Multiple steady flows in heated downflow slots

Problem

In an atmospheric-pressure reactor for oxide deposition, N₂ passes from an upper to a lower plenum through 10 identical vertical slots. Each slot is a gap b = 12 mm between wide plates of height H = 200 mm. Both plenums are held at T₀ = 300 K, and the plates are warmer by ΔT = 30 K. The pressure is p₀ = 101325 Pa, the molecular mass is m = 28 amu, and g = 9.81 m/s².

Treat N₂ as an ideal model gas with assumed constant viscosity μ = 2 × 10⁻⁵ Pa·s, thermal conductivity k = 0.025 W/(m·K) and specific heat cₚ = 1000 J/(kg·K). All results refer to the following model.

• The flow is steady and laminar, with the friction of a parabolic velocity profile along the whole slot.

• One temperature excess θ = T − T₀ per cross section sets both enthalpy flux and buoyancy. There is no axial conduction. The wall heat transfer coefficient is h = Nu·k/(2b), with an assumed constant Nusselt number Nu = 7.5.

• The density is ρ(1 − βθ) in the weight and ρ elsewhere (Boussinesq approximation), with ρ = p₀m/(k_B T₀), β = 1/T₀ and k_B the Boltzmann constant.

Count the mean velocity u in a slot as positive downward. Define the driving pressure as Δp = p(top) − p(bottom) + ρgH, which vanishes for unheated gas at rest.

(a) Derive Δp(u) for both flow directions.
(b) Find the range of Δp that admits three steady flows.
(c) Find these flows for Δp = 0.18 Pa.
(d) Find a velocity, averaged over the slots, above which all slots must carry the same flow.

Solution

(a) Let ξ be the distance from the end where the gas enters. The heat balance per unit plate width is

ρcₚ|u|b dθ/dξ = 2h(ΔT − θ), with θ(0) = 0.

Its solution is

θ = ΔT[1 − exp(−ξ/(|u|τ))], with τ = ρcₚb²/(Nu·k).

Introduce u* = H/τ and x = u/u*. The heating number 1/|x| is the transit time divided by τ. Averaging θ over the slot length gives ΔT·f(|x|), where

f(x) = 1 − x[1 − exp(−1/x)].

This function tends to 1 as x → 0⁺ and to 0 as x → ∞.

With y measured across the gap, the profile v = 6u(y/b)(1 − y/b) gives a viscous force per volume μ d²v/dy² = −12μu/b². With z pointing downward, the force balance is

dp/dz = ρg(1 − βθ) − 12μu/b².

Integration from top to bottom yields

Δp = ru + B·f(|u|/u*), with r = 12μH/b² and B = ρgβΔT·H.

The buoyancy term opposes downflow and assists upflow. The data give

ρ = 1.14 kg/m³, τ = 0.874 s, u* = 0.229 m/s,
r = 0.333 Pa·s/m, B = 0.223 Pa.

(b) In dimensionless form,

P = Δp/(ru*) = x + Λf(|x|),

Λ = B/(ru*) = ρ²cₚgβΔT·b⁴/(12 Nu·μkH) = 2.92.

Put s = 1/|x| and G(s) = 1 − (1 + s)exp(−s). Differentiation gives

dP/dx = 1 − ΛG(s) for downflow,
dP/dx = 1 + ΛG(s) for upflow.

Since dG/ds = s·exp(−s) > 0, G rises monotonically from 0 to 1 as s goes from 0 to ∞. On the upflow branch P therefore rises from −∞ to Λ as x increases to zero: there is one upflow for each Δp < B and none for Δp > B.

On the downflow branch P starts at Λ, and its slope increases with x from 1 − Λ toward 1. For Λ ≤ 1 the curve is monotonic. For Λ > 1, that is B > ru*, it first falls, because faster gas stays cooler and loses more buoyancy than it gains in friction. It then passes through a single minimum, the fold, where s = s₀ satisfies

ΛG(s₀) = 1.

Dividing this condition by s₀ gives x₀ = Λ[x₀(1 − exp(−s₀)) − exp(−s₀)], with x₀ = 1/s₀. Substitution into P leaves

Δp₀ = B[1 − exp(−s₀)].

Here Λ > 1, and the numerical root is s₀ = 1.21. The fold lies at u₀ = u*/s₀ = 0.189 m/s. Two downflows and one upflow exist for Δp₀ < Δp < B, that is,

0.157 Pa < Δp < 0.223 Pa.

(c) The given pressure lies in this range and corresponds to P = 2.36. Solving x + Λf(|x|) = P on each monotonic section gives the following flows, with exit temperature T₀ + ΔT[1 − exp(−1/|x|)].

Flow | u (m/s) | ru (Pa) | Bf (Pa) | Exit temperature (K)
Fast downflow | 0.370 | 0.123 | 0.057 | 313.9
Slow downflow | 0.072 | 0.024 | 0.156 | 328.8
Upflow | -0.033 | -0.011 | 0.191 | 330.0

Friction takes the larger share of Δp in the fast downflow, and buoyancy in the slow one. In the upflow, buoyancy exceeds Δp and drives gas into the upper plenum.

(d) All slots share one Δp, but each may occupy a different branch. With one slot in the upflow of (c) and the rest in the fast downflow, the average velocity is ū = 0.329 m/s. A supply with ū > u₀ thus does not exclude a reversed slot.

The rising downflow branch regains Δp = B where x + Λf(x) = Λ, or Λ[1 − exp(−1/x)] = 1. The corresponding velocity is

u₁ = u*/ln[Λ/(Λ − 1)] = 0.547 m/s.

If ū > u₁, at least one slot has u > u₁, which requires Δp > B. At such a pressure there is a single steady solution. An average velocity above 0.547 m/s therefore forces equal downflow through all slots of the model reactor.

The plot below shows Δp for one slot against the speed |u| for both flow directions, at ΔT = 30 K and Λ = 2.92. Both branches start from Δp = B as |u| → 0; the upflow branch falls steadily, while the downflow branch passes through its minimum at u₀ and regains B at u₁, beyond which it is the only solution. The line Δp = 0.18 Pa cuts the upflow branch once and the downflow branch twice, at the three flows of (c).

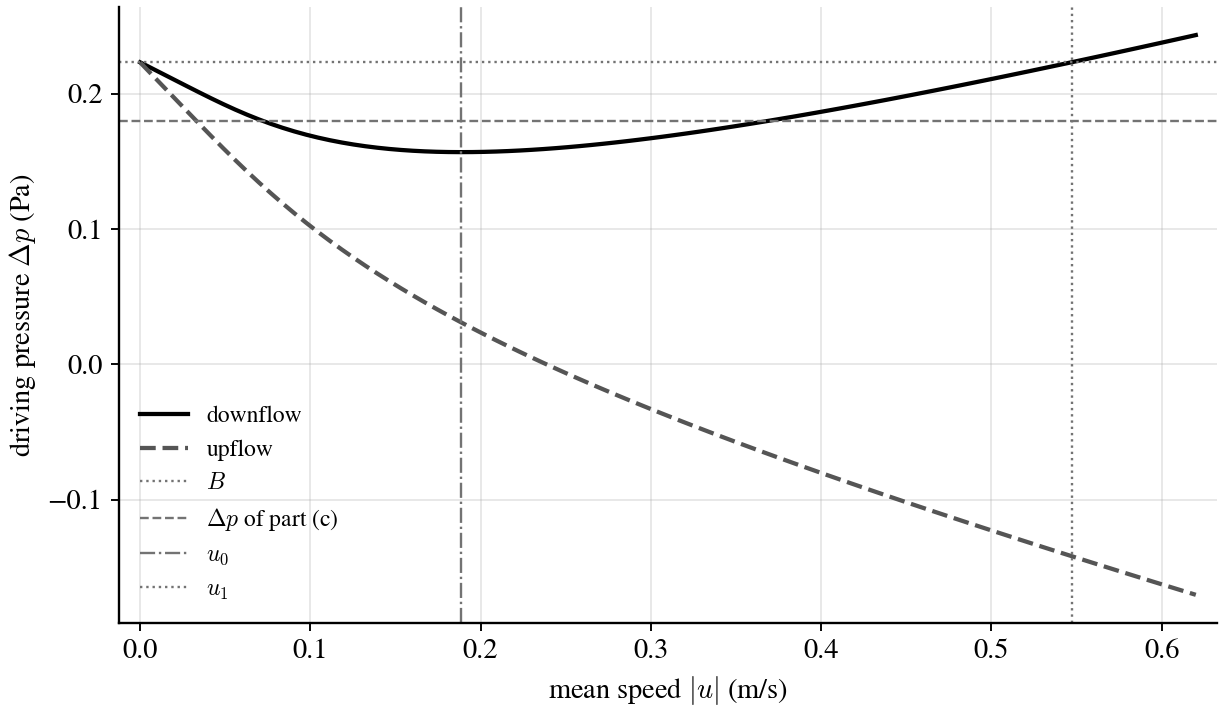

